QUESTION

A metal gate lies on an oxide of mean thickness t, and the oxide lies on silicon. The metal surface is rough. Its local displacement is Δ(r), where r is the position in the plane, and Δ has zero mean. The flat stack has a uniform field F in the oxide.

(a) Derive, by matching fields, the potential energy that the roughness gives an electron at the silicon surface, before the carriers screen it.
(b) Derive it again from the electrostatic energy.
(c) Evaluate it for a model stack.
(d) State what each derivation assumes.

CONVENTIONS

SI units are used, and e > 0 is the elementary charge. The z axis points from the gate into the silicon, and z = 0 is the oxide/silicon interface. Silicon fills z > 0, oxide fills −t − Δ(r) < z < 0, and metal lies below. Hence Δ > 0 means a locally thicker oxide. F is the z component of the field and is taken positive.

The relative permittivities are εox and εs. The gate has the potential V_G, counted from a grounded contact deep in the silicon. The oxide contains no charge. All charge in the silicon and at its interface keeps the distribution it has in the flat stack; this is the meaning of "before screening".

Fourier components are Δ(q) = ∫ d²r Δ(r) exp(−iq·r), and likewise for other functions of r. In the formulas below, q outside such arguments and scalar products is the magnitude of the wavevector, with q > 0. The contact depth is taken to infinity.

ANSWER TO BE DERIVED

U(q) = e F Δ(q) / [cosh(qt) + (εs/εox) sinh(qt)]   (1)

The magnitude of U(q) follows on replacing Δ(q) by |Δ(q)|.

(a) FIRST DERIVATION: MATCHING THE FIELDS

Step 1. Condition at the metal.
In the oxide of the flat stack the potential is

φ₀(z) = V_G − F(z + t).

Write the potential of the rough stack as φ₀ + φ₁, where φ₁ is of first order in Δ. The true metal surface is at z = −t − Δ, where φ₀ equals V_G + FΔ. The total must equal V_G there, so φ₁ = −FΔ on the true surface. Moving this condition to the plane z = −t changes φ₁ by a term of order Δ², which is dropped:

φ₁(r, −t) = −F Δ(r).   (2)

Step 2. Equations for φ₁.
The fixed charges are already the sources of φ₀. Therefore φ₁ obeys Laplace's equation in both the oxide and the silicon. At z = 0, both φ₁ and ε ∂φ₁/∂z are continuous, with ε the relative permittivity on the respective side. For one Fourier component, Laplace's equation reads

d²φ₁/dz² = q² φ₁.

Step 3. Solution.
In silicon the solution that vanishes at great depth is

φ₁ = C exp(−qz).

Its value at z = 0 is C, and its slope there is −qC. The oxide solution must have the value C and the slope −(εs/εox) qC at z = 0. This gives

φ₁ = C [cosh(qz) − (εs/εox) sinh(qz)],   −t ≤ z ≤ 0.

At z = −t the hyperbolic sine changes sign, and condition (2) becomes

C [cosh(qt) + (εs/εox) sinh(qt)] = −F Δ(q).

Step 4. Electron energy.
The electron has charge −e, so at the silicon surface U(q) = −eC. Inserting C gives equation (1). A thicker oxide raises the electron energy when F > 0.

(b) SECOND DERIVATION: ENERGY OF A PROBE CHARGE

This route finds neither φ₁ nor condition (2). It asks how the energy of the stack changes when the gate surface moves while a probe electron sits at the silicon surface.

Step 1. Which energy to use.
Place a probe charge Q at the point r₀ of the plane z = 0. Give it a small finite size, which is taken to zero at the end. Let E_f be the field energy and Q_G the gate charge. At fixed gate potential the appropriate energy is

G = E_f − V_G Q_G.

Adding charge dQ to the probe changes G by the potential at the probe times dQ. Since the media are linear, G has the form

G = G₀ + Q φ(r₀) + (term in Q²),

where φ(r₀) is the potential without the probe. The term in Q² is the energy of the probe in its own field and in the response to it. The required U(r₀) is thus the part of the roughness-induced change of G that is linear in Q, taken at Q = −e.

Step 2. Change of G when the surface moves.
Because ∂E_f/∂Q_G = V_G, the first-order change of G at fixed V_G equals the first-order change of E_f at fixed charges. The latter follows from Thomson's theorem: among all displacement fields with the given charge density in the dielectrics and the given total charge on each conductor, the true field has the least energy.

Take the field of the flat stack as a trial field for the rough stack. Where the metal retreats, continue the field into the new oxide without divergence. Where the metal advances, cut the field off at the new surface. No charge lies between the old and new surfaces, so the total flux from the gate is unchanged and the trial field is admissible.

The trial field differs from the true field by a first-order amount. Since the true field is at the minimum, the two energies differ in second order. To first order, the change is therefore the field energy in the layer gained or lost:

δG = ½ ε₀ εox ∫ d²r E(r)² Δ(r).   (3)

Here E is the normal field at the flat metal surface.

Step 3. The part linear in the probe.
With the probe present, E = F + f, where f is the field of the probe at a flat, grounded gate. The square contains the cross term 2Ff. Define s = ε₀ εox f for Q = −e. This is the surface charge density that the probe electron induces on the flat gate. Equation (3) then yields

U(r₀) = F ∫ d²r s(r − r₀) Δ(r).   (4)

Step 4. Induced charge from images.
Define

p = 2εox/(εox + εs),   g = (εox − εs)/(εox + εs),   so that 1 + g = p.

Seen from the oxide, a charge −e at the interface acts like a charge −pe in a uniform medium of permittivity εox. The grounded gate reflects a charge with factor −1. The oxide/silicon interface reflects a charge on its oxide side with factor g.

Each round trip therefore multiplies the charge by −g and increases its distance from the gate by 2t. The sources above the gate are

−pe(−g)ⁿ at heights hₙ = (2n + 1)t,   n = 0, 1, 2, …

A charge Q′ at height h above a grounded plane induces the density −Q′h/[2π(R² + h²)^(3/2)] at lateral distance R. Summing over the sources gives

s(R) = p e Σₙ (−g)ⁿ hₙ / [2π(R² + hₙ²)^(3/2)].

Step 5. Fourier transform and sum.
The two-dimensional transform of h/[2π(R² + h²)^(3/2)] is exp(−qh). Hence

s(q) = p e Σₙ (−g)ⁿ exp[−(2n + 1)qt]
     = p e exp(−qt) / [1 + g exp(−2qt)].

The series converges because |g| < 1 for positive permittivities. Multiply numerator and denominator by (εox + εs) exp(qt):

s(q) = 2εox e / {εox[exp(qt) + exp(−qt)] + εs[exp(qt) − exp(−qt)]}
     = e / [cosh(qt) + (εs/εox) sinh(qt)].

The density s depends on distance alone, so equation (4) is a convolution and becomes U(q) = F s(q) Δ(q). This is equation (1), with the same sign as in the first derivation.

Check of limits.
For qt → 0, s(q) → e and U(q) → eFΔ(q): the oxide field stays F, and the added thickness adds the voltage FΔ. For qt → ∞,

U(q) → [2εox/(εox + εs)] e F Δ(q) exp(−qt),

which is the first term of the image series.

(c) NUMERICAL EVALUATION

The model represents a TiN/HfO₂/Si stack. The gate is an ideal metal, t = 2 nm and F = 2 × 10⁶ V/cm. The oxide has an assumed relative permittivity of 20. For silicon the compiled static value is εs = 11.7 at 300 K (Ioffe Institute). Hence εs/εox = 0.585.

Let the gate surface carry the ripple Δ = a cos(qx) with an assumed amplitude a = 0.1 nm. By linearity, the electron energy at the silicon surface is U₀ cos(qx), with

U₀ = e F a / [cosh(qt) + (εs/εox) sinh(qt)],   q = 2π/(ripple period).

The numerator is eFa = 20 meV. For three chosen periods:

Period 40 nm: qt = 0.314, denominator = 1.24, U₀ = 16.2 meV.
Period 20 nm: qt = 0.628, denominator = 1.60, U₀ = 12.5 meV.
Period 10 nm: qt = 1.26, denominator = 2.84, U₀ = 7.03 meV.

At equal ripple amplitude, the shorter period gives the smaller potential energy, because both hyperbolic functions in the denominator increase with qt. These energies belong to the model with its assumed oxide permittivity and ripple amplitude.

The full U₀ is compared with the first term of the image series and with the long-period limit eFa, as functions of the ripple period at fixed t = 2 nm, F = 2 × 10⁶ V/cm, a = 0.1 nm and εs/εox = 0.585. At short periods the full result follows the first image term, and at long periods it approaches eFa. There the first term alone is too large, and it tends to 25.2 meV instead of 20 meV.

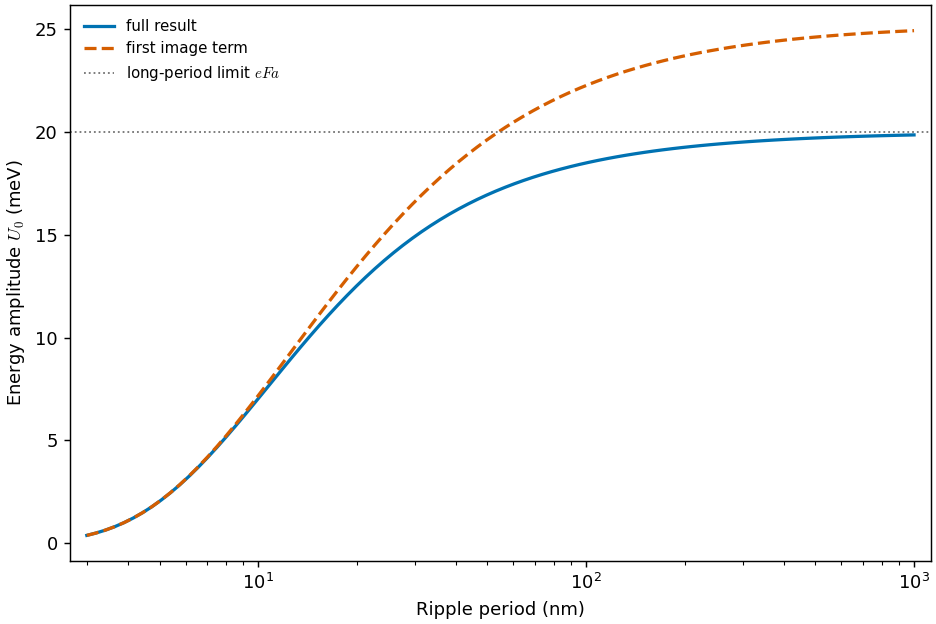

(d) WHAT EACH ROUTE ASSUMES

Both routes assume:
• an equipotential gate with a sharp surface;
• uniform, isotropic, linear dielectrics with static permittivities;
• a flat oxide/silicon interface and an oxide without charge;
• fixed charge in the silicon and at its interface;
• terms up to first order in Δ.

The first route also assumes that φ₁ can be expanded about the plane z = −t. Where the metal advances beyond this plane, φ₁ is continued smoothly from the oxide to it. The route then uses the local continuity conditions and the decay of φ₁ into the silicon. It needs no energy theorem.

The second route also assumes that the stack has an electrostatic energy quadratic in the charges, so that the probe energy can be read from the term linear in Q. It uses Thomson's theorem, which requires positive permittivities, and a smooth continuation of the flat-stack field where the metal retreats. Its image series uses the two parallel plane boundaries of the flat stack. It needs no boundary condition for a perturbed potential on the rough surface.